# Reducing Cr₂O₃ in moist hydrogen: the assumption of an unstressed oxide

### 1. What the symbols in the limit stand for

Hydrogen can reduce a pure oxide when the ratio $r=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ lies below

$$r_0=\exp\left(\frac{g-g_w}{2RT}\right). \tag{1}$$

Here $R$ is the gas constant, and $g$ and $g_w$ are the standard Gibbs energies, at the temperature $T$, of the reactions

$$\tfrac43\,\mathrm{Cr}+\mathrm{O_2}=\tfrac23\,\mathrm{Cr_2O_3}\qquad\text{and}\qquad 2\,\mathrm{H_2}+\mathrm{O_2}=2\,\mathrm{H_2O(gas)}.$$

Both refer to one mole of O₂ and are negative when the right-hand side is favoured. Amounts of oxide are counted in the same way: $n$ is the number of moles of O₂ bound in the oxide, and $V$ is the volume of unstressed oxide per mole of O₂, that is, the volume of 2/3 mol of Cr₂O₃.

The gas is an ideal mixture of H₂ and H₂O, plentiful enough that the reaction leaves $r$ unchanged. Its total pressure $p$ equals the standard pressure $p^\circ$. Oxide and metal are pure, have fixed compositions and share the temperature of the gas. Equation (1) rests on one further premise: the oxide carries no stress beyond the gas pressure. That premise is dropped below, and the others are kept.

### 2. Where the assumption enters

Subtracting the first reaction from the second gives the reduction,

$$\tfrac23\,\mathrm{Cr_2O_3}+2\,\mathrm{H_2}=\tfrac43\,\mathrm{Cr}+2\,\mathrm{H_2O}.$$

Let $\xi$ be its extent, so that $dn=-d\xi$. If the gas pressure is the sole external load on the part, a spontaneous change at constant $T$ and $p$ lowers the potential

$$\Phi=F_{\mathrm{solids}}+pV_{\mathrm{solids}}+G_{\mathrm{gas}},$$

where $F$ is the Helmholtz energy and $G$ the Gibbs energy. Forces between oxide and metal are internal to the part, and the energy they store is contained in $F_{\mathrm{solids}}$.

Each gas has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, and the metal is in its standard state. Write the cost of adding oxide, per mole of O₂, as $\mu_{\mathrm{ox}}^\circ+\delta$, which defines the excess $\delta$ over the standard state. The standard terms combine to $g_w-g$, and so

$$\frac{d\Phi}{d\xi}=g_w-g-\delta+2RT\ln r. \tag{2}$$

Equation (2) is a difference of two oxygen potentials: $g_w+2RT\ln r$ for the gas and $g+\delta$ for the pair of metal and oxide. Reduction lowers $\Phi$ when the gas has the lower one, which means

$$r<r_0\exp\left(\frac{\delta}{2RT}\right). \tag{3}$$

The factor 2 counts the two water molecules made from one O₂. Equation (1) is the case $\delta=0$, and this is where the assumption enters. Purity removes any contribution of composition to $\delta$, but a pure oxide can still be strained. By (3), the factor by which strain changes the limit does not contain $g$ or $g_w$.

### 3. What replaces the assumption

Take the oxide to be a flat, uniform single-crystal film of thickness $h$, bonded to a thick metal part. The bond holds the film at the same strain $\varepsilon$ in every direction of its plane. Strains are measured from the state under the gas pressure alone, stresses are the excess over that pressure, and tension is positive.

The film is linearly elastic and does not crack, slip or creep. It is wide enough to be treated as having no edges. The energies of its outer surface and of its interface with the metal are taken to be independent of $h$. The outer surface is in contact with the gas and therefore carries no excess traction. The threefold axis $c$ of the corundum structure lies along the film normal; comment 7 lifts this restriction.

### 4. The energy stored in the film

Let $w$ be the excess of the oxide's Helmholtz energy plus its pressure–volume term, per unit of unstressed volume. The unstressed state minimises this sum, so $w$ has no term linear in the strain.

Put $z$ along $c$ and $x$ along a twofold axis. In Voigt notation $e_1,e_2,e_3$ are the normal strains along $x,y,z$, and $e_4,e_5,e_6$ are the engineering shears $yz$, $xz$, $xy$. For the trigonal symmetry of corundum, with isothermal stiffnesses $C_{ij}$,

$$\begin{aligned}w={}&\tfrac12C_{11}(e_1^2+e_2^2)+C_{12}e_1e_2+C_{13}(e_1+e_2)e_3+\tfrac12C_{33}e_3^2\\&+\tfrac12C_{44}(e_4^2+e_5^2)+\tfrac14(C_{11}-C_{12})e_6^2+C_{14}\left[(e_1-e_2)e_4+e_5e_6\right].\end{aligned} \tag{4}$$

The crystal is taken to be mechanically stable, so this form is positive definite. The bond fixes $e_1=e_2=\varepsilon$ and $e_6=0$. The term in $C_{14}$ then vanishes, leaving

$$w=(C_{11}+C_{12})\varepsilon^2+2C_{13}\varepsilon e_3+\tfrac12C_{33}e_3^2+\tfrac12C_{44}(e_4^2+e_5^2).$$

The tractions on the outer surface are the derivatives of $w$ with respect to $e_3$, $e_4$ and $e_5$. Setting them to zero gives $e_4=e_5=0$ and $e_3=-2C_{13}\varepsilon/C_{33}$. The energy density and the in-plane stress $\sigma=\partial w/\partial e_1$ become

$$w=Y\varepsilon^2,\qquad \sigma=Y\varepsilon,\qquad Y=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}. \tag{5}$$

$Y$ is the biaxial modulus. No factor 1/2 appears in $w$ because each of the two in-plane directions contributes $\sigma\varepsilon/2$.

### 5. From stored energy to the corrected limit

Let the reduction thin the film uniformly, with the freed chromium joining the metal beneath. The areas of the surface and of the interface stay the same, so their energies drop out of $d\Phi$. The remaining oxide keeps its strain. The elastic energy of the film is $nVY\varepsilon^2$, and its derivative with respect to $n$ at fixed $\varepsilon$ is

$$\delta=VY\varepsilon^2=\frac{V\sigma^2}{Y}. \tag{6}$$

Inserting this in (3) gives the limit for the strained film,

$$r_\varepsilon=r_0\exp\left(\frac{VY\varepsilon^2}{2RT}\right),\qquad \frac{r_\varepsilon}{r_0}-1=\frac{VY\varepsilon^2}{2RT}+O(\varepsilon^4). \tag{7}$$

The first correction is thus quadratic in the strain. It is positive for compression and for tension: either kind of strain makes the oxide less stable and lets a moister gas reduce it. At a given strain it is independent of the film thickness.

The metal is also strained by the film, and it relaxes as the film thins. To find what this adds, take a plate of thickness $2H$ coated on both faces, so that it stays flat. Let it be elastically isotropic in its plane, with biaxial modulus $Y_s$ and strain $\varepsilon_s$. The bond fixes the mismatch $m=\varepsilon-\varepsilon_s$. To second order in the strains, the energy per unit area of one face is

$$U=Yh\varepsilon^2+Y_sH\varepsilon_s^2.$$

Minimising at fixed $m$, with $\kappa=Yh/(Y_sH)$, gives

$$\varepsilon=\frac{m}{1+\kappa},\qquad \varepsilon_s=-\kappa\varepsilon,\qquad U=\frac{Yhm^2}{1+\kappa}.$$

Hence $\partial U/\partial h=Y\varepsilon^2$ and $\partial U/\partial H=Y_s\kappa^2\varepsilon^2$. Each mole of O₂ removed takes away the oxide volume $V$ and adds the volume $V_M$ of 4/3 mol of metal. The net elastic energy released, which takes the place of $\delta$ in (2), is

$$V\frac{\partial U}{\partial h}-V_M\frac{\partial U}{\partial H}=VY\varepsilon^2\left(1-\frac{V_MY}{VY_s}\,\frac{h^2}{H^2}\right).$$

With $\varepsilon$ read as the actual strain of the film, the metal changes (6) by a relative amount of order $(h/H)^2$. The thick part of comment 3 is the limit $h/H\to0$.

### 6. Why no term linear in the stress appears

A hydrostatic excess pressure $P$ on the oxide would give $\delta=VP$ to first order, because $\partial\mu_{\mathrm{ox}}/\partial P=V$. The film has the mean excess pressure $-2\sigma/3$, yet (6) contains no term $-2V\sigma/3$. The product $VP$ is the work done by the loading medium as it advances into the volume that the oxide vacates. When a film thins, the face that moves carries no excess normal stress, so no such work is done.

A linear term does arise if oxide is taken from planes across which $\sigma$ acts. Suppose that the film is crossed by boundaries normal to its surface, and that oxide leaves from them while they stay closed, equally in both in-plane directions. The unstressed thickness is then constant and the unstressed area is proportional to $n$, while the metal holds the actual area fixed. Starting from the amount $n_i$ and the strain $\varepsilon_i$,

$$1+\varepsilon=(1+\varepsilon_i)\sqrt{\frac{n_i}{n}},\qquad \frac{d\varepsilon}{dn}=-\frac{1+\varepsilon}{2n}.$$

On this boundary route the excess potential is

$$\delta_b=\frac{d}{dn}\left(nVY\varepsilon^2\right)=VY\left[\varepsilon^2-\varepsilon(1+\varepsilon)\right]=-V\sigma. \tag{8}$$

Its magnitude is that of (6) divided by $|\varepsilon|$. In a stretched film $\delta_b$ is negative, so this route needs a drier gas than uniform thinning does. In a compressed film $\delta_b$ is positive, and the route opens in a moister gas.

The boundary route, however, uses up the stress that drives it. By (2), it runs while $-V\sigma>2RT\ln(r/r_0)$. For $r>r_0$ it therefore stops before the stress reaches zero. Zero stress corresponds to $n=n_i(1+\varepsilon_i)^2$, so the fraction of the oxide that can be removed in this way is less than

$$f=1-(1+\varepsilon_i)^2=-2\varepsilon_i-\varepsilon_i^2. \tag{9}$$

The elastic energy released on the way to zero stress is

$$\int_{n_i(1-f)}^{n_i}\delta_b\,dn=n_iVY\varepsilon_i^2,$$

which is the energy stored at the start. Averaged over the whole film, the excess potential is therefore $VY\varepsilon_i^2$ on either route. The boundary route spends that energy on the fraction $f$, and uniform thinning spreads it evenly over all the oxide. Equation (7) is the limit for taking the film away layer by layer.

### 7. How much the orientation matters

For another orientation the argument of comment 5 holds with another coefficient $Y$ in $w=Y\varepsilon^2$. If the film normal is the twofold axis $x$, the bond fixes $e_2=e_3=\varepsilon$ and $e_4=0$. Minimising (4) over the other components gives $e_5=e_6=0$ and $e_1=-(C_{12}+C_{13})\varepsilon/C_{11}$, so the coefficient is

$$Y_x=\tfrac12(C_{11}+C_{33})+C_{13}-\frac{(C_{12}+C_{13})^2}{2C_{11}}.$$

A single bound covers every orientation. The three free strain components take the values that minimise $w$, so any trial strain with the right in-plane components gives an upper bound. A uniform dilation by $\varepsilon$ has those components in every plane. In the crystal axes it reads $e_1=e_2=e_3=\varepsilon$ with no shear, and (4) gives

$$0<\delta\le VY_{\max}\varepsilon^2,\qquad Y_{\max}=C_{11}+C_{12}+2C_{13}+\tfrac12C_{33}. \tag{10}$$

The lower bound holds for any nonzero strain because $w$ is positive definite. Neither bound needs $C_{14}$ or $C_{44}$.

### 8. Carrying the correction over to the dew point

In the binary gas the water pressure is $p_{\mathrm{H_2O}}=pr/(1+r)$. The dew point $T_d$ is the temperature at which this gas, cooled at constant $p$, becomes saturated. Take the condensate to be ice, so that $T_d$ is a frost point. For an ideal vapour, a constant molar sublimation enthalpy $L$ and a condensate whose volume is set to zero, the Clausius–Clapeyron equation integrates to

$$p_{\mathrm{sat}}(T_d)=p_1\exp\left[-\frac{L}{R}\left(\frac1{T_d}-\frac1{T_1}\right)\right],$$

where $(T_1,p_1)$ is the upper end of the ice curve. Equating the two pressures gives, for $T_d<T_1$,

$$\frac1{T_d}=\frac1{T_1}-\frac RL\ln\frac{pr}{(1+r)\,p_1}. \tag{11}$$

Differentiation yields $dT_d/d\ln r=RT_d^2/[L(1+r)]$. Strain raises $\ln r$ at the limit by $\delta/(2RT)$. To first order in $\delta$, the highest permitted dew point therefore rises by

$$\Delta T_d=\frac{T_{d0}^2}{2LT\,(1+r_0)}\,\delta, \tag{12}$$

where $T_{d0}$ is the value of (11) at $r_0$. Two temperatures enter here: $T$ belongs to the reaction, and $T_{d0}$ to the cooled gas.

### 9. The size for Cr₂O₃ on chromium at 1300 K

The compiled lattice constants are $a$ = 4.957 Å and $c$ = 13.5923 Å (listed by Sawada 1994, room temperature presumed). The hexagonal cell of the corundum structure has the volume $(\sqrt3/2)a^2c$ = 289.2 Å³ and holds six formula units, equivalent to nine O₂. Hence $V$ = 19.35 cm³ per mole of O₂.

The compiled stiffnesses are $C_{11}$ = 374 GPa, $C_{12}$ = 148 GPa, $C_{13}$ = 175 GPa and $C_{33}$ = 362 GPa (listed by Oses 2018, temperature not stated). They give $Y$ = 353 GPa, $Y_x$ = 404 GPa and $Y_{\max}$ = 1053 GPa. The model treats these stiffnesses as isothermal and uses them and the lattice constants unchanged at 1300 K.

The remaining parameters are assumed round values, and the results that rest on them are the model's. The reaction energies are assumed to be $g$ = −530 kJ/mol and $g_w$ = −350 kJ/mol. The ice curve has an assumed $L$ = 51 kJ/mol and ends at an assumed $T_1$ = 273 K and $p_1$ = 600 Pa. The film has an assumed compressive strain $\varepsilon$ = −0.5 %. The total pressure is $p$ = 100 kPa.

Without strain, (1) gives $r_0$ = 2.420 × 10⁻⁴. This is a water pressure of 24.2 Pa and, by (11), a frost point of 238.87 K.

With strain, the film carries $\sigma$ = −1.76 GPa, and (6) gives $\delta$ = 171 J/mol, to be set against $2RT$ = 21.6 kJ/mol. The limit becomes $r_\varepsilon$ = 2.439 × 10⁻⁴, a rise of 0.79 %, and the frost point rises by 0.073 K. The table repeats the calculation for other assumed strains, of either sign.

| Magnitude of strain (%) | Magnitude of stress (GPa) | $\delta$ (J/mol) | $r_\varepsilon/r_0-1$ (%) | $\Delta T_d$ from (12) (K) |
|---|---|---|---|---|
| 0.1 | 0.353 | 6.83 | 0.032 | 0.00294 |
| 0.3 | 1.06 | 61.5 | 0.285 | 0.0264 |
| 1 | 3.53 | 683 | 3.21 | 0.294 |

At the strain of −0.5 % the correction is below one per cent in $r$ and below a tenth of a kelvin in the frost point. Since $\delta$ enters (2) as an addition to $g$, a change of 0.095 % in the assumed $g-g_w$ would move the limit as far. For any orientation at this strain, (10) confines the rise to at most 2.4 % in $r$ and 0.22 K in the frost point.

The relative rise of the limit for uniform thinning, $r_\varepsilon/r_0-1$, is plotted against the strain at 1300 K for films with the $c$ axis or a twofold axis along the normal, together with the upper bound from (10). Each curve is nearly a parabola with its minimum at zero strain, so compression and tension raise the limit equally. The two orientations lie close together and well below the bound: at the marked strain of −0.5 % they give 0.79 % and 0.91 %, respectively.

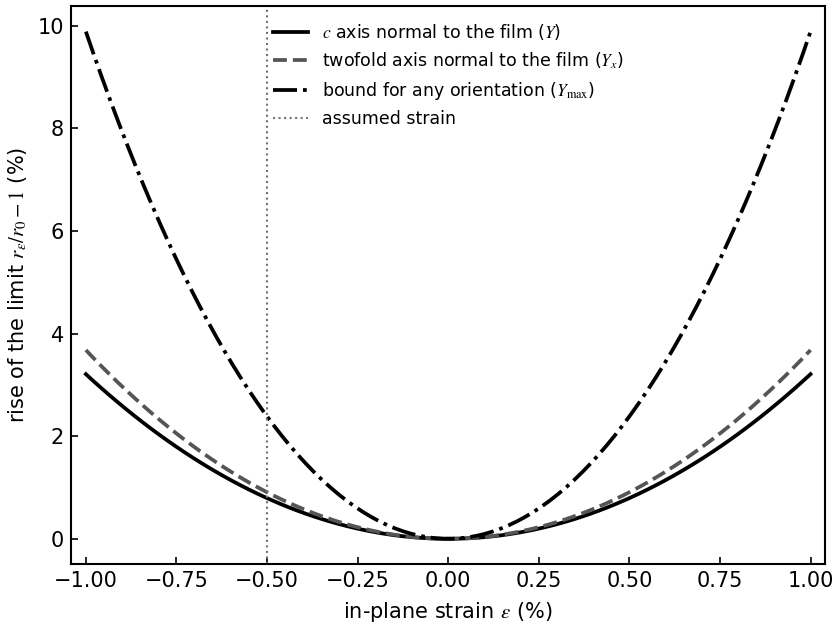

On the boundary route the same film starts with $\delta_b$ = 34.1 kJ/mol, so the first oxide can leave at ratios up to 4.85 times $r_0$. By (9), that route removes less than 0.9975 % of the oxide as long as $r>r_0$.

### 10. What the raised limit permits

Consider a gas with $r_0<r<r_\varepsilon$. With $\delta=VY\varepsilon^2$, the right-hand side of (2) is negative, so thinning the strained film lowers $\Phi$. With $\delta=0$ it is positive, so forming unstressed oxide from the metal lowers $\Phi$ as well. Carrying out both steps on equal amounts leaves the gas and the metal unchanged and lowers $\Phi$ by $VY\varepsilon^2$ per mole of O₂. The net change is the replacement of strained oxide by unstressed oxide.

The two limits therefore answer different questions. The strained film can be thinned for $r<r_\varepsilon$, whereas the metal is stable against unstressed bulk oxide for $r<r_0$. Because $\delta$ is positive by (10), a gas that satisfies $r<r_0$ meets both conditions, for either sign of the strain and any orientation of the film.